\section{Short-bearing slurry film beneath a sawing wire}

\subsection{Model and result}

A wire moves at speed $V$ in the $+x$ direction over silicon at rest. The coordinate $x$ is the distance from the inlet station, $y$ runs across the wire, and $z$ runs from the silicon at $z=0$ to the wire at $z=h(x)$. The underside of the wire is modelled as a flat strip, $-d/2\le y\le d/2$, so that $h$ does not depend on $y$. The gap profile is steady in the frame of the silicon, and the recession of the silicon surface is neglected.

The slurry is treated as a homogeneous, incompressible Newtonian liquid of viscosity $\mu$. It does not slip on either surface, and its inertia and weight are neglected. The film is thin and nearly parallel: $h\ll d$ and $|h'|\ll1$, where a prime denotes $d/dx$. The pressure $p$ is measured relative to the ambient pressure, which prevails at both edges $y=\pm d/2$. A load $q>0$ per unit length, independent of $x$, presses the wire towards the silicon, and the liquid pressure carries all of it:
\begin{equation}
q=\int_{-d/2}^{d/2}p\,dy .
\label{eq:load}
\end{equation}

With $h(0)=h_{\rm in}$, the film thickness obeys
\begin{equation}
\frac{1}{h^2}=\frac{1}{h_{\rm in}^2}+\frac{4qx}{\mu Vd^3}.
\label{eq:result}
\end{equation}
When the second term on the right dominates, this becomes
\begin{equation}
h\simeq h_\infty(x)=\sqrt{\frac{\mu Vd^3}{4qx}},
\label{eq:far}
\end{equation}
which does not contain $h_{\rm in}$.

\subsection{First derivation: pressure and force balance}

This route finds the pressure from local momentum and mass balances, then integrates it to obtain the load.

\paragraph{Velocities and fluxes.}
In a thin film the pressure is uniform across the gap, and the velocities $u$ along $x$ and $v$ along $y$ satisfy
\begin{equation}
\mu\frac{\partial^2u}{\partial z^2}=\frac{\partial p}{\partial x},
\qquad
\mu\frac{\partial^2v}{\partial z^2}=\frac{\partial p}{\partial y}.
\end{equation}
The wall conditions are $u=v=0$ at $z=0$, and $u=V$, $v=0$ at $z=h$. Two integrations give
\begin{equation}
u=\frac{Vz}{h}+\frac{z(z-h)}{2\mu}\frac{\partial p}{\partial x},
\qquad
v=\frac{z(z-h)}{2\mu}\frac{\partial p}{\partial y}.
\end{equation}
Since $\int_0^h z(z-h)\,dz=-h^3/6$, the volume fluxes per unit width are
\begin{equation}
J_x=\frac{Vh}{2}-\frac{h^3}{12\mu}\frac{\partial p}{\partial x},
\qquad
J_y=-\frac{h^3}{12\mu}\frac{\partial p}{\partial y}.
\end{equation}

\paragraph{Mass balance.}
Both surfaces are impermeable and the gap profile is steady, so $\partial J_x/\partial x+\partial J_y/\partial y=0$. Substitution of the fluxes gives the Reynolds equation
\begin{equation}
\frac{\partial}{\partial x}\left(h^3\frac{\partial p}{\partial x}\right)
+\frac{\partial}{\partial y}\left(h^3\frac{\partial p}{\partial y}\right)
=6\mu Vh'.
\label{eq:reynolds}
\end{equation}
The short-bearing approximation drops the first term. Pressure then drives liquid sideways, while the wire drags it lengthwise. Because $h$ does not depend on $y$,
\begin{equation}
\frac{\partial^2p}{\partial y^2}=\frac{6\mu Vh'}{h^3}.
\end{equation}
The solution that vanishes at both edges is
\begin{equation}
p=-\frac{3\mu Vh'}{h^3}\left(\frac{d^2}{4}-y^2\right).
\label{eq:pressure}
\end{equation}
A positive pressure requires $h'<0$: the gap narrows in the direction of wire travel.

\paragraph{Load balance.}
The integral of the bracket over the width is
\begin{equation}
\int_{-d/2}^{d/2}\left(\frac{d^2}{4}-y^2\right)dy
=\frac{d^3}{4}-\frac{d^3}{12}=\frac{d^3}{6}.
\end{equation}
Equation~\eqref{eq:load} therefore becomes
\begin{equation}
q=-\frac{\mu Vd^3}{2}\frac{h'}{h^3}.
\label{eq:localload}
\end{equation}
The identity $(h^{-2})'=-2h'/h^3$ turns this into
\begin{equation}
\frac{d}{dx}\left(\frac{1}{h^2}\right)=\frac{4q}{\mu Vd^3}.
\label{eq:ode}
\end{equation}
The right-hand side is constant. Integration from $0$ to $x$ gives Eq.~\eqref{eq:result}.

\paragraph{The dropped term.}
Elimination of $h'$ from Eq.~\eqref{eq:pressure} by means of Eq.~\eqref{eq:localload} yields
\begin{equation}
p(y)=\frac{6q}{d^3}\left(\frac{d^2}{4}-y^2\right).
\label{eq:pfinal}
\end{equation}
This pressure does not depend on $x$. The term dropped from Eq.~\eqref{eq:reynolds} is therefore zero, and the solution satisfies the full Reynolds equation between the two end stations. At those stations the pressure must have the profile of Eq.~\eqref{eq:pfinal}. Accordingly, $h_{\rm in}$ is the thickness at a station where this profile is established, and the adjustment from ambient pressure ahead of it lies outside the model.

\subsection{Second derivation: power balance in a moving slab}

This route follows a short slab of film and equates the power supplied by the load to the viscous dissipation of the side flow. It does not solve for the pressure distribution.

\paragraph{Choice of frame.}
Let the slab move in the $+x$ direction at speed $V/2$ and leave the inlet station at time $t=0$. It reaches $x$ at $t=2x/V$. Its thickness is $H(t)=h(Vt/2)$, and a dot denotes $d/dt$, so
\begin{equation}
\dot H=\frac{V}{2}h'.
\end{equation}
In this frame the wire moves at $+V/2$ and the silicon at $-V/2$. The lengthwise pressure gradient is taken as zero, so the lengthwise velocity is
\begin{equation}
u_{\rm s}=V\left(\frac{z}{H}-\frac12\right),
\qquad
\int_0^H u_{\rm s}\,dz=0 .
\end{equation}
No net volume crosses the front or rear face of the slab. A loss of thickness must therefore be matched by flow through the sides.

\paragraph{Side flux from mass conservation.}
By symmetry no liquid crosses $y=0$. The volume per unit length between $y=0$ and a general $y$ is $yH$, which changes through the outward flux at $y$ alone. Hence
\begin{equation}
J(y)=-y\dot H .
\label{eq:sideflux}
\end{equation}

\paragraph{Least dissipation for this flux.}
Helmholtz's theorem applies to inertia-free Newtonian flow with prescribed wall velocities and zero gauge traction at the open edges. Among incompressible fields with those wall velocities, the actual flow dissipates least. To leading order in $h/d$, the dissipation of the side flow per unit area is $\mu\int_0^H(\partial v/\partial z)^2dz$. Write
\begin{equation}
v=v_0+w,\qquad v_0=\frac{6Jz(H-z)}{H^3}.
\end{equation}
The field $v_0$ vanishes at both walls and carries the flux $J$. Thus $w$ also vanishes at both walls, and $\int_0^Hw\,dz=0$. Integration by parts removes the cross term:
\begin{equation}
\int_0^H\frac{\partial v_0}{\partial z}\frac{\partial w}{\partial z}\,dz
=-\int_0^H\frac{\partial^2v_0}{\partial z^2}w\,dz
=\frac{12J}{H^3}\int_0^Hw\,dz=0 .
\end{equation}
It follows that
\begin{equation}
\mu\int_0^H\left(\frac{\partial v}{\partial z}\right)^2dz
=\frac{12\mu J^2}{H^3}
+\mu\int_0^H\left(\frac{\partial w}{\partial z}\right)^2dz .
\end{equation}
The minimum is reached at $w=0$. With Eq.~\eqref{eq:sideflux}, the side-flow dissipation per unit length is
\begin{equation}
\Phi=\int_{-d/2}^{d/2}\frac{12\mu y^2\dot H^2}{H^3}\,dy
=\frac{\mu d^3\dot H^2}{H^3}.
\label{eq:dissipation}
\end{equation}

\paragraph{Power supplied to the slab.}
The wire exerts the shear traction $+\mu V/H$ on the liquid and moves at $+V/2$. The silicon exerts $-\mu V/H$ and moves at $-V/2$. Together they supply $\mu V^2/H$ per unit area. The lengthwise shear dissipates
\begin{equation}
\mu\int_0^H\left(\frac{V}{H}\right)^2dz=\frac{\mu V^2}{H},
\end{equation}
so these two contributions cancel.

The pressure supplies the remaining power. A point of the wire surface has vertical velocity $Vh'$ and, in the moving frame, lengthwise velocity $V/2$. For a small slope its velocity normal to the surface is $Vh'-(V/2)h'=\dot H$. The wire therefore supplies the pressure power
\begin{equation}
-\int_{-d/2}^{d/2}p\,\dot H\,dy=-q\dot H
\end{equation}
per unit length. Pressure supplies no net power at the front and rear faces, where the net flux is zero, or at the edges, where $p=0$.

\paragraph{Thinning law.}
Equating the pressure power to $\Phi$ gives
\begin{equation}
-q\dot H=\frac{\mu d^3\dot H^2}{H^3}.
\end{equation}
The root $\dot H=0$ has no side flux. It therefore has no side pressure gradient, and with ambient pressure at the edges it carries no load. Since $q>0$, the other root applies:
\begin{equation}
\dot H=-\frac{qH^3}{\mu d^3},
\qquad
\frac{d}{dt}\left(\frac1{H^2}\right)=\frac{2q}{\mu d^3}.
\end{equation}
Integration from $H(0)=h_{\rm in}$ gives
\begin{equation}
\frac1{H^2}=\frac1{h_{\rm in}^2}+\frac{2qt}{\mu d^3}.
\end{equation}
Substitution of $t=2x/V$ reproduces Eq.~\eqref{eq:result}.

\subsection{What each route assumes}

Both routes use the premises of the model: a thin, steady film of uniform thickness across the strip, a homogeneous Newtonian liquid without inertia, no slip, ambient pressure at the edges, and a uniform load carried by the liquid.

\begin{itemize}
\item \textbf{Pressure route.} It assumes the local thin-film momentum equations and drops the lengthwise pressure term from the Reynolds equation. The edge pressure enters as a boundary condition. The load enters as a force. The route also yields the pressure profile, from which the dropped term is found to be zero.
\item \textbf{Power route.} It assumes from the start that the lengthwise pressure gradient is zero, which makes the net flux through the slab faces vanish. It uses Helmholtz's theorem in place of the sideways momentum equation. The edge pressure enters through the absence of edge work and in the rejection of the root $\dot H=0$. The load enters through its power.
\end{itemize}

\subsection{Loss of inlet memory}

Define the memory length
\begin{equation}
\ell=\frac{\mu Vd^3}{4qh_{\rm in}^2}.
\end{equation}
Equation~\eqref{eq:result} then reads
\begin{equation}
h=\frac{h_{\rm in}}{\sqrt{1+x/\ell}},
\qquad
\frac{h}{h_\infty}=\frac1{\sqrt{1+\ell/x}} .
\end{equation}
For finite $h_{\rm in}$ the film is thinner than $h_\infty$. Since $(1+s)^{-1/2}\ge1-s/2$ for $s\ge0$, the relative difference is at most $\ell/(2x)$. Independence of inlet thickness thus means $x\gg\ell$.

\subsection{Warm slurry late in a cut}

Consider an ingot of diameter $D=200$~mm cut to a depth $s=150$~mm, with a wire speed of 10~m/s. The chord in contact with the wire has length
\begin{equation}
C=2\sqrt{s(D-s)},
\end{equation}
which is 173~mm. The model parameters are assumed: $d=160$~\textmu m, $q=10$~N/m and $h_{\rm in}=20$~\textmu m. The viscosity is assumed to be 0.2~Pa\,s for fresh slurry and 0.08~Pa\,s for warm, thinned slurry.

For the warm slurry, $\ell$ is 0.205~mm. At the end of the chord the bound $\ell/(2C)$ is 0.059\%. The largest slope occurs at the inlet, because $|h'|=2qh^3/(\mu Vd^3)$ decreases with $h$; it is 0.049. The peak pressure, $3q/(2d)$ from Eq.~\eqref{eq:pfinal}, is 93.8~kPa for either viscosity. Equation~\eqref{eq:result} gives the following thicknesses.

\begin{center}
\begin{tabular}{lcc}
\hline
Distance from inlet & Fresh, $h$ (\textmu m) & Warm, $h$ (\textmu m)\\
\hline
1~mm & 11.6 & 8.25\\
10~mm & 4.41 & 2.83\\
$C/2$ & 1.53 & 0.971\\
$C$ & 1.09 & 0.687\\
\hline
\end{tabular}
\end{center}

Far from the inlet the ratio of warm to fresh thickness tends to the square root of the viscosity ratio, which is 0.632.

How far from the inlet does the film still remember its initial thickness? The plot shows $h(x)$ from Eq.~\eqref{eq:result} for $h_{\rm in}=5$, 10 and 20~\textmu m, together with $h_\infty$, all for the warm slurry with $\mu=0.08$~Pa\,s, $V=10$~m/s, $d=160$~\textmu m and $q=10$~N/m. The three films start at separate plateaus and merge onto $h_\infty$ from below, the thickest first, because $\ell$ is proportional to $1/h_{\rm in}^2$.

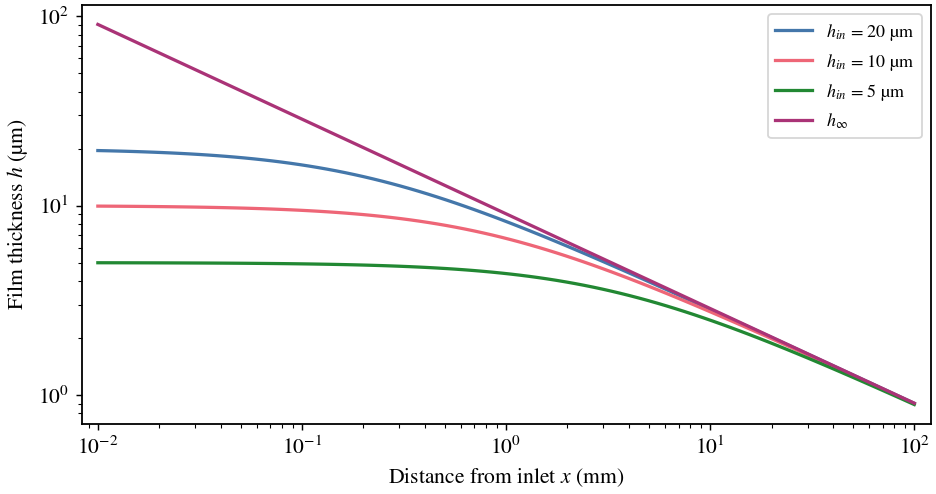

\paragraph{Warming along the chord.}
If $\mu$ varies with $x$ but is uniform over each cross-section, Eq.~\eqref{eq:ode} still holds locally, because its derivation contains no derivative of $\mu$ once $\partial p/\partial x=0$. For a linear fall from $\mu_a$ at the inlet to $\mu_b$ at the exit,
\begin{equation}
\int_0^C\frac{dx}{\mu(x)}=\frac{C}{\mu_{\rm m}},
\qquad
\mu_{\rm m}=\frac{\mu_a-\mu_b}{\ln(\mu_a/\mu_b)} .
\end{equation}
The exit thickness follows from Eq.~\eqref{eq:result} with $\mu=\mu_{\rm m}$. For $\mu_a=0.08$~Pa\,s and an assumed $\mu_b=0.05$~Pa\,s, the mean is 0.0638~Pa\,s and the exit thickness is 0.614~\textmu m.

\paragraph{Grits and the load premise.}
Let the slurry contain rigid grits of assumed diameter $a=10$~\textmu m. The calculated gap falls to $a$ at
\begin{equation}
x_a=\frac{\mu Vd^3}{4q}\left(\frac1{a^2}-\frac1{h_{\rm in}^2}\right).
\end{equation}
This distance is 1.54~mm for the fresh slurry and 0.614~mm for the warm slurry, less than one hundredth of the chord in both cases. Beyond $x_a$ the tabulated thickness is that of a grit-free liquid with the stated viscosity. If grits instead hold the gap at the constant value $a$, then $h'=0$, and Eq.~\eqref{eq:localload} gives zero load on the liquid. The grits then carry all of $q$. Because $x_a$ is proportional to $\mu$, thinning the slurry shortens the inlet region in which the liquid can carry the load without grits bridging the gap.